\section{Fluctuation of the extent of reaction and the reactive heat capacity}

\subsection{Conventions and the constant-volume result}

Let the reaction $0=\sum_i\nu_i A_i$ run in a classical ideal gas, with $\nu_i>0$ for products and $\nu_i<0$ for reactants. The extent $\xi$ counts reaction events, so that $N_i=N_i^0+\nu_i\xi$. Write $\Delta\nu=\sum_i\nu_i$ and $N=\sum_i N_i$; inert species enter $N$ with $\nu_i=0$. All reacting $N_i$ are taken as large, and variances are given to leading order in the particle numbers.

The partition function of one molecule is $q_i=Vf_i(T)$, with a common zero of energy for all species. The mean energy and enthalpy per molecule are $u_i=kT^2\,d\ln f_i/dT$ and $h_i=u_i+kT$. Hence
\begin{equation}
\Delta u=\sum_i\nu_iu_i,\qquad \Delta h=\Delta u+\Delta\nu\,kT .
\label{eq:deltas}
\end{equation}
The frozen heat capacities, at fixed composition, are $\sum_iN_i\,du_i/dT$ and $\sum_iN_i\,dh_i/dT$. The reactive heat capacities $C_V^{\rm r}$ and $C_P^{\rm r}$ are what remains of $C_V$ and $C_P$ after the frozen part is subtracted.

At fixed $T$ and $V$ the statistical weight of $\xi$ is $W_V(\xi)=\prod_i q_i^{N_i}/N_i!$. With Stirling's formula,
\begin{equation}
\frac{d\ln W_V}{d\xi}=\sum_i\nu_i\ln\frac{q_i}{N_i},\qquad
\frac{d^2\ln W_V}{d\xi^2}=-\sum_i\frac{\nu_i^2}{N_i}.
\label{eq:WV}
\end{equation}
The zero of the first derivative is the law of mass action. The second derivative gives the width of the Gaussian about this maximum:
\begin{equation}
\sigma_V\equiv\langle\delta\xi^2\rangle_{T,V}=\Bigl[\sum_i\frac{\nu_i^2}{N_i}\Bigr]^{-1}.
\label{eq:sV}
\end{equation}

In the canonical ensemble $kT^2C_V=\langle\delta E^2\rangle$. By the law of total variance, $\langle\delta E^2\rangle$ is the mean of the variance at given $\xi$ plus the variance of the mean at given $\xi$. The first part is $kT^2$ times the frozen heat capacity. In the second part the mean energy $\sum_iN_iu_i$ has the slope $\Delta u$ in $\xi$, so this part equals $(\Delta u)^2\sigma_V$. Therefore
\begin{equation}
C_V^{\rm r}=k\left(\frac{\Delta u}{kT}\right)^2\sigma_V .
\label{eq:CV}
\end{equation}

\subsection{A model process gas}

The reaction $\mathrm{Cl_2}\rightleftharpoons 2\,\mathrm{Cl}$ is treated in a model chlorine process gas at $T=1500$\,K and $P=100$\,Pa. It contains neutral atoms and molecules alone, and all atoms have the mass $m=35$\,amu. The following parameters are assumed: an atomic electronic degeneracy $g=4$, a nondegenerate molecular electronic state, a dissociation energy $D=2.5$\,eV from the lowest vibrational level, a bond length $r=0.2$\,nm and a vibrational quantum $\varepsilon=70$\,meV. Rotation is rigid and classical with symmetry number 2, and vibration is harmonic. With the zero of energy at the lowest molecular level,
\begin{align}
f_{\rm Cl}&=g\left(\frac{2\pi mkT}{h^2}\right)^{3/2}e^{-D/2kT},\\
f_{\rm Cl_2}&=\left(\frac{4\pi mkT}{h^2}\right)^{3/2}\frac{mr^2kT}{2\hbar^2}\,\frac{1}{1-e^{-\varepsilon/kT}} .
\end{align}

Start from $N_0$ molecules and let $\alpha=\xi/N_0$ be the degree of dissociation at the maximum of the weight. Then $N_{\rm Cl_2}=N_0(1-\alpha)$, $N_{\rm Cl}=2N_0\alpha$, $N=N_0(1+\alpha)$ and $\Delta\nu=1$. Mass action with $V=NkT/P$ reads
\begin{equation}
\frac{4\alpha^2}{1-\alpha^2}=\frac{K}{P},\qquad
K=\frac{kT f_{\rm Cl}^2}{f_{\rm Cl_2}}
=\frac{2\hbar^2g^2}{mr^2}\left(\frac{\pi mkT}{h^2}\right)^{3/2}\bigl(1-e^{-\varepsilon/kT}\bigr)e^{-D/kT},
\label{eq:K}
\end{equation}
so that $\alpha=\sqrt{K/(K+4P)}$. The model gives $K=204$\,Pa and $\alpha=0.581$.

The reaction energy follows from $u_{\rm Cl}=\frac32kT+\frac12D$ and $u_{\rm Cl_2}=\frac52kT+\varepsilon/(e^{\varepsilon/kT}-1)$:
\begin{equation}
\Delta u=D+\frac{kT}{2}-\frac{\varepsilon}{e^{\varepsilon/kT}-1},\qquad \Delta h=\Delta u+kT .
\end{equation}
This yields $\Delta u/kT=19.1$ and $\Delta h/kT=20.1$. Equation~(\ref{eq:sV}) becomes
\begin{equation}
\frac{\sigma_V}{N_0}=\frac{\alpha(1-\alpha)}{2-\alpha}\equiv s,
\label{eq:s}
\end{equation}
with the value $s=0.172$.

\subsection{Incorrect attempt at the constant-pressure result}

\textbf{The argument in this subsection is wrong.} It seeks $C_P^{\rm r}$ by carrying Eq.~(\ref{eq:CV}) over to constant pressure.

The heat taken up at constant pressure is a change of enthalpy. One reaction event changes the mean enthalpy by $\Delta h$. The fluctuation of $\xi$ depends on the mean numbers $N_i$, and these are the same whether the equilibrium state is specified by $V$ or by $P$. The variance of the enthalpy that stems from the reaction is therefore taken to be
\begin{equation}
\langle\delta H^2\rangle^{\rm r}=(\Delta h)^2\,\sigma_V\qquad\text{(wrong)}.
\label{eq:fault}
\end{equation}
Division by $kT^2$ gives
\begin{equation}
C_P^{\rm r}=k\left(\frac{\Delta h}{kT}\right)^2\sigma_V
=N_0k\left(\frac{\Delta h}{kT}\right)^2\frac{\alpha(1-\alpha)}{2-\alpha}\qquad\text{(wrong)}.
\label{eq:wrong}
\end{equation}
For the model gas this amounts to $C_P^{\rm r}=69.2\,N_0k$.

\subsection{The symptom}

The heat capacities of a stable equilibrium system obey
\begin{equation}
C_P-C_V=\frac{T\,(\partial P/\partial T)_V^2}{-(\partial P/\partial V)_T},
\label{eq:thermo}
\end{equation}
where the composition follows the equilibrium in both derivatives. The right-hand side can be found without any constant-pressure variance. Differentiation of the mass-action condition $\sum_i\nu_i\ln[N_i/(Vf_i)]=0$ gives
\begin{equation}
\frac{d\xi}{\sigma_V}=\frac{\Delta u}{kT^2}\,dT+\Delta\nu\,\frac{dV}{V}.
\label{eq:dxi}
\end{equation}
Insert this into $P=N_0(1+\alpha)kT/V$ and write $e=\Delta u/kT$. Then
\begin{equation}
\left(\frac{\partial P}{\partial T}\right)_V=\frac{N_0k}{V}(1+\alpha+es),\qquad
-\left(\frac{\partial P}{\partial V}\right)_T=\frac{N_0kT}{V^2}(1+\alpha-s),
\end{equation}
and Eq.~(\ref{eq:thermo}) requires
\begin{equation}
\frac{C_P-C_V}{N_0k}=\frac{(1+\alpha+es)^2}{1+\alpha-s}.
\label{eq:required}
\end{equation}

The frozen heat capacities differ by $Nk=N_0k(1+\alpha)$. With Eqs.~(\ref{eq:CV}) and (\ref{eq:wrong}) the attempt therefore gives
\begin{equation}
\frac{C_P-C_V}{N_0k}=1+\alpha+\bigl[(e+1)^2-e^2\bigr]s=1+\alpha+(2e+1)s\qquad\text{(wrong)}.
\end{equation}
This is linear in $e$, whereas Eq.~(\ref{eq:required}) is quadratic. In the model gas the attempt yields 8.30, while the identity demands 16.7. The attempt contradicts thermodynamics.

\subsection{The faulty line}

The fault lies in Eq.~(\ref{eq:fault}). It joins $\Delta h$, which belongs to constant pressure, to $\sigma_V$, which belongs to constant volume. Equal mean numbers $N_i$ do not imply equal variances, because the variance is set by the curvature of the weight, and the weight depends on what is held fixed. At fixed $P$ each reaction event changes the mean volume by $\Delta\nu\,kT/P$. The factors $q_i=Vf_i$ then vary with $\xi$, and the curvature acquires a term that Eq.~(\ref{eq:WV}) lacks.

\subsection{Mended derivation}

At fixed $T$ and $P$ the weight of $\xi$ includes an integral over the volume:
\begin{equation}
W_P(\xi)\propto\prod_i\frac{f_i^{N_i}}{N_i!}\int_0^\infty V^{N}e^{-PV/kT}\,dV
=\prod_i\frac{f_i^{N_i}}{N_i!}\;N!\left(\frac{kT}{P}\right)^{N+1}.
\label{eq:WP}
\end{equation}
The logarithm of the last factor is linear in $\xi$ and has no curvature. The factor $N!$ contributes $+(\Delta\nu)^2/N$ to the second derivative of $\ln W_P$. Hence
\begin{equation}
\sigma_P\equiv\langle\delta\xi^2\rangle_{T,P}
=\Bigl[\sum_i\frac{\nu_i^2}{N_i}-\frac{(\Delta\nu)^2}{N}\Bigr]^{-1}.
\label{eq:sP}
\end{equation}
The Cauchy--Schwarz inequality gives $(\Delta\nu)^2\le N\sum_i\nu_i^2/N_i$, with equality if all $\nu_i$ are proportional to $N_i$. A reaction has coefficients of both signs, which excludes equality, so the bracket is positive. It follows that $\sigma_P>\sigma_V$ whenever $\Delta\nu\ne0$.

In the isothermal--isobaric ensemble $kT^2C_P=\langle\delta H^2\rangle$ with $H=E+PV$. At given $\xi$ the mean volume is $(N+1)kT/P$, so the mean of $H$ has the slope $\Delta u+\Delta\nu\,kT=\Delta h$. The law of total variance now gives the reactive part $(\Delta h)^2\sigma_P$, and
\begin{equation}
C_P^{\rm r}=k\left(\frac{\Delta h}{kT}\right)^2\sigma_P .
\label{eq:CP}
\end{equation}

The static response confirms this. With $V=NkT/P$ the mass-action condition is $\sum_i\nu_i[\ln N_i-\ln N-\ln(kTf_i/P)]=0$. Its derivative with respect to $T$ at fixed $P$ is
\begin{equation}
\frac{1}{\sigma_P}\left(\frac{\partial\xi}{\partial T}\right)_P
=\frac{\Delta\nu}{T}+\frac{\Delta u}{kT^2}=\frac{\Delta h}{kT^2},
\end{equation}
and $C_P^{\rm r}=\Delta h\,(\partial\xi/\partial T)_P$ reproduces Eq.~(\ref{eq:CP}).

For the dissociation of $\mathrm{Cl_2}$,
\begin{equation}
\frac{N_0}{\sigma_P}=\frac{2-\alpha}{\alpha(1-\alpha)}-\frac{1}{1+\alpha}
=\frac{2}{\alpha(1-\alpha^2)},
\end{equation}
which leads to
\begin{equation}
C_P^{\rm r}=\frac{N_0k}{2}\left(\frac{\Delta h}{kT}\right)^2\alpha(1-\alpha^2).
\label{eq:right}
\end{equation}
The symptom is gone. Since $\sigma_P/N_0=s(1+\alpha)/(1+\alpha-s)$,
\begin{equation}
1+\alpha+(e+1)^2\,\frac{s(1+\alpha)}{1+\alpha-s}-e^2s=\frac{(1+\alpha+es)^2}{1+\alpha-s},
\end{equation}
in agreement with Eq.~(\ref{eq:required}).

\subsection{Size of the error}

The wrong and the correct reactive heat capacity differ by the ratio of the variances:
\begin{equation}
\frac{C_{P,\rm wrong}^{\rm r}}{C_P^{\rm r}}=\frac{\sigma_V}{\sigma_P}
=1-\frac{(\Delta\nu)^2\sigma_V}{N}=\frac{2}{2+\alpha(1-\alpha)} .
\label{eq:ratio}
\end{equation}
The last form holds for the dissociating diatomic gas without inert species. The relative deficit $\alpha(1-\alpha)/[2+\alpha(1-\alpha)]$ grows with $\alpha(1-\alpha)$ and has its maximum $1/9$ at $\alpha=1/2$.

At $\alpha=0.581$ the model gas has the following values:
\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & wrong & correct\\
\hline
$\langle\delta\xi^2\rangle/N_0$ used with $\Delta h$ & 0.172 & 0.192\\
$C_P^{\rm r}/(N_0k)$ & 69.2 & 77.6\\
$(C_P-C_V)/(N_0k)$ & 8.30 & 16.7\\
\hline
\end{tabular}
\end{center}
The slip makes $C_P^{\rm r}$ too small by 10.9\%. Per mole of initial $\mathrm{Cl_2}$ the missing heat capacity is 70.1\,J\,K$^{-1}$\,mol$^{-1}$. The same absolute deficit makes $C_P-C_V$ too small by 50.4\%, which is why the thermodynamic identity exposes the slip so clearly.

How does the error in $C_P-C_V$ depend on temperature? The correct difference and that of the wrong attempt are plotted for the model gas at a fixed pressure of 100 Pa, with $\alpha$ following the equilibrium at each $T$. The curves nearly coincide at both ends, where the gas is almost undissociated or almost fully dissociated, while in between the attempt misses a large part of the peak.

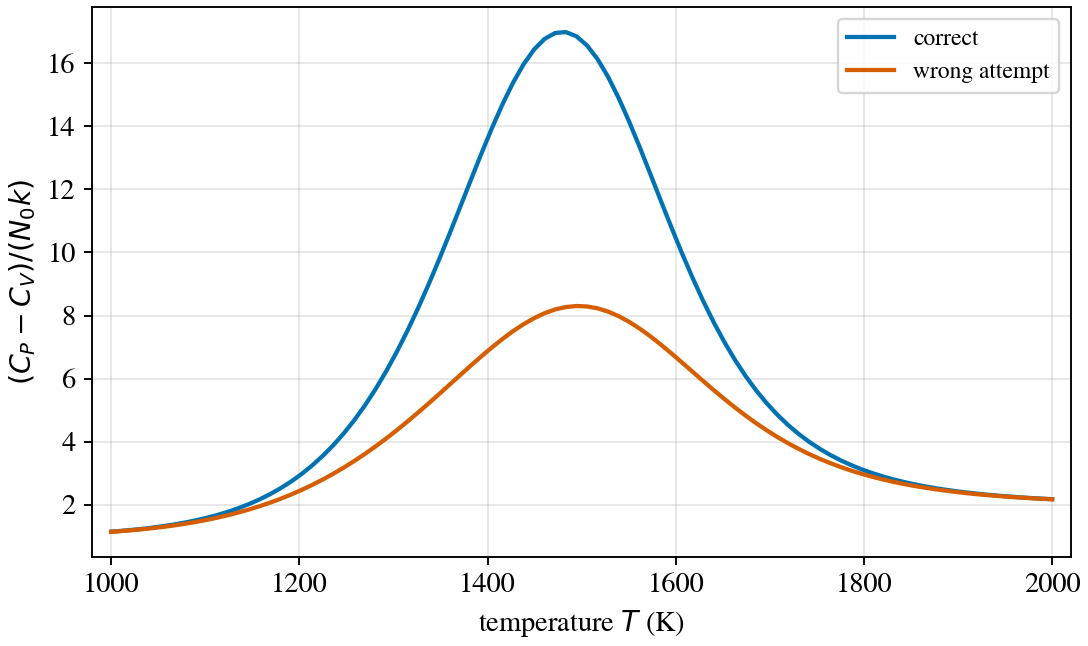

If the gas also holds $\rho N_0$ atoms of argon as carrier gas, $\sigma_V$ at given $\alpha$ is unchanged, while $N=N_0(1+\alpha+\rho)$. The relative deficit becomes
\begin{equation}
\frac{\sigma_V}{N}=\frac{\alpha(1-\alpha)}{(2-\alpha)(1+\alpha+\rho)} .
\end{equation}
It tends to zero for $\rho\to\infty$ at fixed $\alpha$: the reaction then changes the total number of particles, and with it the volume at fixed pressure, by a vanishing fraction. The variances $\sigma_V$ and $\sigma_P$ coincide in this limit. The reaction enthalpy $\Delta h$ still exceeds $\Delta u$ by $kT$, so $C_P^{\rm r}$ and $C_V^{\rm r}$ remain different.